# Delay sensitivity to threshold voltage, from weak to strong inversion

A logic gate's delay depends on the threshold voltage $V_T$ of the transistor that drives its output. The aim is one formula for the fractional delay change per volt of $V_T$ that holds on both sides of threshold. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

Voltages are written for an n-channel transistor with its source at ground. For a p-channel transistor, use the magnitudes of the gate drive and of the threshold voltage. The thermal voltage is $\phi = kT/q$, with $q>0$ the elementary charge.

1. **Current.** With its gate at the supply voltage $V$, the transistor delivers the drive current
$$I = I_S\,\ln^2(1+e^{v}),\qquad v=\frac{V-V_T}{2n\phi}.$$
The slope factor $n$, the current scale $I_S$ and the temperature $T$ do not depend on $V_T$.

2. **Delay.** One transistor drives the transition considered, and the delay is
$$t=\frac{\kappa C V}{I}.$$
The load capacitance $C$ and the dimensionless factor $\kappa$ do not depend on $V_T$.

3. **What is varied.** $V_T$ changes while $V$ and $T$ stay fixed.

The quantity sought is the sensitivity
$$S=\frac{1}{t}\frac{\partial t}{\partial V_T},$$
with the unit 1/V. Weak inversion means the limit $v\to-\infty$, and strong inversion the limit $v\to+\infty$, both at fixed $n$ and $T$.

## Step 1: Isolate the dependence on threshold voltage

Insert the current into the delay:
$$t=t_S\,L(v)^{-2},\qquad t_S=\frac{\kappa C V}{I_S},\qquad L(v)=\ln(1+e^v).$$
By the premises, $t_S$ does not contain $V_T$. The threshold voltage enters through $v$ alone.

**Predict:** Which of $\kappa$, $C$ and $I_S$ will appear in $S$?

None of them. A fractional change is the change of a logarithm, and
$$\ln\frac{t}{t_S}=-2\ln L(v).$$
The factor $t_S$ is constant under the variation, so
$$S=\frac{\partial}{\partial V_T}\ln\frac{t}{t_S}=-2\,\frac{L'(v)}{L(v)}\,\frac{\partial v}{\partial V_T}.$$

## Step 2: Apply the chain rule

The two derivatives needed are
$$L'(v)=\frac{e^v}{1+e^v},\qquad \frac{\partial v}{\partial V_T}=-\frac{1}{2n\phi}.$$

**Predict:** What sign will $S$ have, and what happens to the two factors of 2?

The two minus signs cancel, so $S$ is positive: a higher threshold voltage means a longer delay. The 2 from the squared logarithm cancels the 2 in the definition of $v$. The result is
$$\boxed{S=\frac{1}{n\phi}\,g(v)=\frac{q}{nkT}\,\frac{e^v}{(1+e^v)\ln(1+e^v)}}$$
with the dimensionless function
$$g(v)=\frac{e^v}{(1+e^v)\ln(1+e^v)}.$$

At threshold, $V=V_T$ gives $v=0$ and $g(0)=1/(2\ln 2)$, which is 0.721.

## Step 3: Take the weak-inversion limit

Set $x=e^v$. Weak inversion is then $x\to0^+$, and
$$g=\frac{x}{(1+x)\ln(1+x)}.$$

**Predict:** Numerator and denominator both vanish. What does their ratio do?

Expand the logarithm as $\ln(1+x)=x-x^2/2+O(x^3)$. The denominator becomes
$$(1+x)\ln(1+x)=x+\frac{x^2}{2}+O(x^3).$$
Dividing numerator and denominator by $x$ gives
$$g=\frac{1}{1+x/2+O(x^2)}=1-\frac{e^v}{2}+O(e^{2v}).$$
Therefore
$$S\to\frac{1}{n\phi}=\frac{q}{nkT}\qquad (v\to-\infty).$$
The limit contains neither $V$ nor $V_T$. This agrees with the current itself: as $v\to-\infty$, $I/I_S$ approaches $e^{2v}=e^{(V-V_T)/(n\phi)}$ in ratio, and the logarithmic derivative of that exponential with respect to $V_T$ is $-1/(n\phi)$.

## Step 4: Take the strong-inversion limit

For large positive $v$, take $e^v$ out of the logarithm and out of the fraction:
$$L(v)=v+\ln(1+e^{-v}),\qquad L'(v)=\frac{1}{1+e^{-v}}.$$

**Predict:** Does $S$ approach a nonzero constant here too?

It does not. Multiply $g$ by $v$ to see how it falls:
$$v\,g(v)=\frac{1}{1+e^{-v}}\;\frac{v}{v+\ln(1+e^{-v})}\to1\qquad (v\to+\infty).$$
Both fractions tend to 1 because $e^{-v}\to0$. From the definition of $v$,
$$\frac{1}{n\phi\,v}=\frac{2}{V-V_T},$$
so the statement about $v\,g$ is the same as
$$\frac{S}{2/(V-V_T)}\to1.$$
This is what the asymptotic form $S\simeq 2/(V-V_T)$ means: the ratio tends to 1, while $S$ itself tends to 0. The slope factor and the temperature have dropped out of the asymptotic form.

## Step 5: See how the formula bridges the limits

The two asymptotic forms are equal when $1/(n\phi)=2/(V-V_T)$, which is $V-V_T=2n\phi$, or $v=1$.

**Predict:** At that crossing, does the full formula lie above or below the common value?

It lies below, with $g(1)=$ 0.557. In fact each asymptotic form is an upper bound:

- **Weak-inversion bound.** The claim $g<1$ means $h(x)=(1+x)\ln(1+x)-x>0$ for $x>0$. Here $h(0)=0$ and $h'(x)=\ln(1+x)>0$, so the claim holds.
- **Strong-inversion bound.** For $v>0$, $L'(v)<1$ and $L(v)>v$. Hence $g(v)<1/v$.

In terms of the voltages,
$$S<\frac{1}{n\phi}\ \text{ for every finite } v,\qquad S<\frac{2}{V-V_T}\ \text{ for } V>V_T.$$

The direction of change between the limits follows from the derivative of $g=L'/L$. With $x=e^v$, $L'=x/(1+x)$ and $L''=x/(1+x)^2$,
$$g'(v)=\frac{L''L-(L')^2}{L^2}=\frac{x\,[\ln(1+x)-x]}{(1+x)^2\ln^2(1+x)}<0,$$
because $\ln(1+x)<x$ for $x>0$. So $g$ falls steadily as $v$ grows. Lowering the supply at fixed $V_T$, $n$ and $T$ therefore raises the sensitivity at every point of the way.

The gap between the full formula and its asymptotic forms is widest at their crossing, $v=1$. The plot shows $g(v)=n\phi S$ against $v$, together with the weak-inversion form 1 up to the crossing and the strong-inversion form $1/v$ beyond it. In these scaled variables the curves hold for any fixed $n$ and $T$.

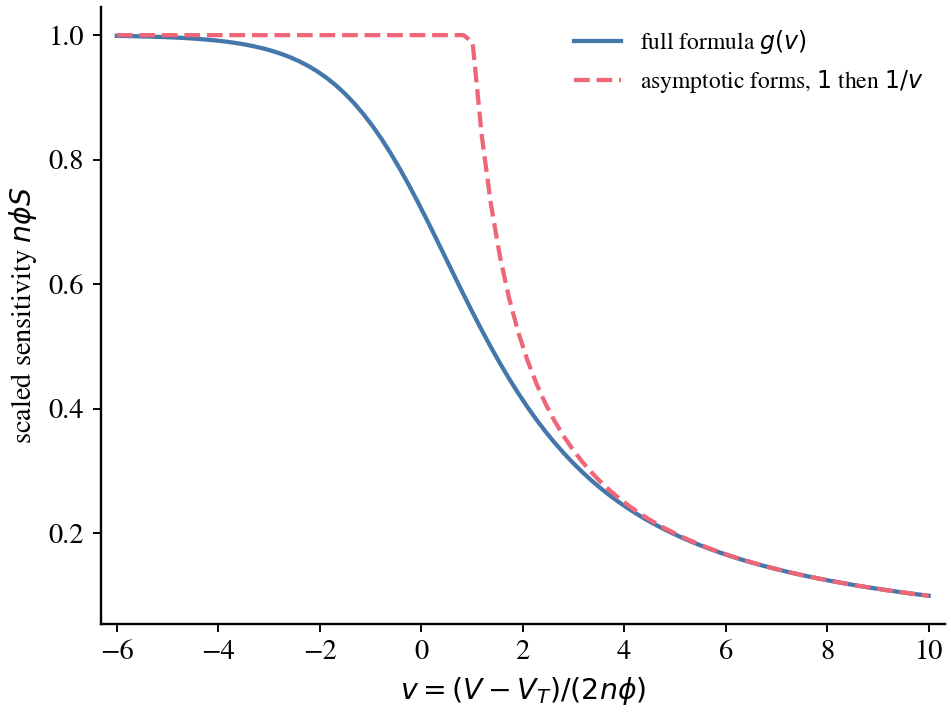

## Step 6: Turn the sensitivity into a timing spread

Let the threshold voltage shift from $V_T$ to $V_T+\delta$, and let $r(\delta)$ be the new delay divided by the nominal one. From Step 1,
$$r(\delta)=\left[\frac{L(v)}{L\!\left(v-\delta/(2n\phi)\right)}\right]^2.$$
Since $S$ is the derivative of the logarithm of the delay,
$$\ln r(\delta)=\int_0^{\delta}S(V_T+\eta)\,d\eta.$$
To first order in $\delta$, this gives $r\simeq1+S\delta$, with $S$ taken at the nominal threshold voltage.

**Predict:** For a positive shift, does the first-order estimate give too much or too little delay?

It gives too little. A higher threshold voltage lowers $v$, and by Step 5 a lower $v$ raises $S$. The integrand thus grows with $\eta$, so $\ln r(\delta)>S\delta$ for $\delta>0$. For $\delta<0$ the integral runs backwards over smaller values of $S$, and the same inequality results. Together with $e^{y}>1+y$ for $y\neq0$,
$$r(\delta)>e^{S\delta}>1+S\delta\qquad(\delta\neq0).$$

Now let $\delta$ be a Gaussian random shift with mean zero and standard deviation $\sigma>0$. Two consequences follow.

**The mean delay exceeds the nominal delay.** The bound $S<1/(n\phi)$ gives $r<e^{\delta/(n\phi)}$ for $\delta>0$, and $r<1$ for $\delta<0$. The mean of $r$ is therefore finite. Averaging $r>1+S\delta$ gives a mean above 1, because the mean of $\delta$ is zero.

**The linearised spread averages along a path.** Take $N$ stages in series, each with the same nominal delay $t$ and the same $S$, and with independent shifts $\delta_i$. To first order the path delay is
$$\sum_{i=1}^{N}t(1+S\delta_i)=Nt+tS\sum_{i=1}^{N}\delta_i.$$
Variances of independent shifts add, so the sum of the shifts has standard deviation $\sigma\sqrt N$. Dividing the path's standard deviation by its nominal delay $Nt$ gives
$$\frac{\sigma_{\text{path}}}{Nt}=\frac{S\sigma}{\sqrt N}.$$

**Predict:** If the supply is lowered, how does this fraction change at fixed $N$ and $\sigma$?

It grows in proportion to $S$. The factor $\sqrt N$ is the same at both supplies and cancels from their ratio.

## Numerical illustration: a 65 nm processor at two supplies

A model logic path represents a 65 nm processor whose supply is scaled from 1.0 V to 0.35 V at 300 K. The assumed model parameters are a slope factor $n=$ 1.4, a threshold voltage of 0.40 V at both supplies, a threshold standard deviation of 20 mV for each driving transistor, and 25 stages in the path. The results belong to this model.

The thermal voltage is 25.9 mV, so $n\phi=$ 36.2 mV. The weak-inversion limit of the sensitivity is then 27.6 per volt.

**Predict:** The lower supply lies below the threshold voltage. Will $S$ there equal the weak-inversion limit?

It will not, since $S<1/(n\phi)$ at every finite $v$. The formulas above give the following values. The row for a shift of $+\sigma$ uses the full ratio $r(\sigma)$, and the mean is taken over the Gaussian distribution of $\delta$.

| Quantity | At 1.0 V | At 0.35 V |
|---|---:|---:|
| $v$ | 8.29 | −0.691 |
| $g(v)$ | 0.121 | 0.822 |
| $S$ (1/V) | 3.33 | 22.7 |
| First-order delay ratio $1+S\sigma$ | 1.07 | 1.45 |
| Full delay ratio $r(\sigma)$ | 1.07 | 1.59 |
| Mean of $r$ for one stage | 1.00 | 1.12 |
| Linearised path spread $S\sigma/\sqrt N$ (%) | 1.33 | 9.08 |

At 1.0 V the strong-inversion form gives $2/(V-V_T)=$ 3.33 per volt, and the full formula lies below it by 0.028 %. At 0.35 V the full formula lies below the weak-inversion limit by 17.8 %. The strong-inversion form cannot be used there, because $V-V_T$ is negative.

Scaling the supply from 1.0 V to 0.35 V multiplies the sensitivity, and with it the linearised fractional path spread, by 6.81.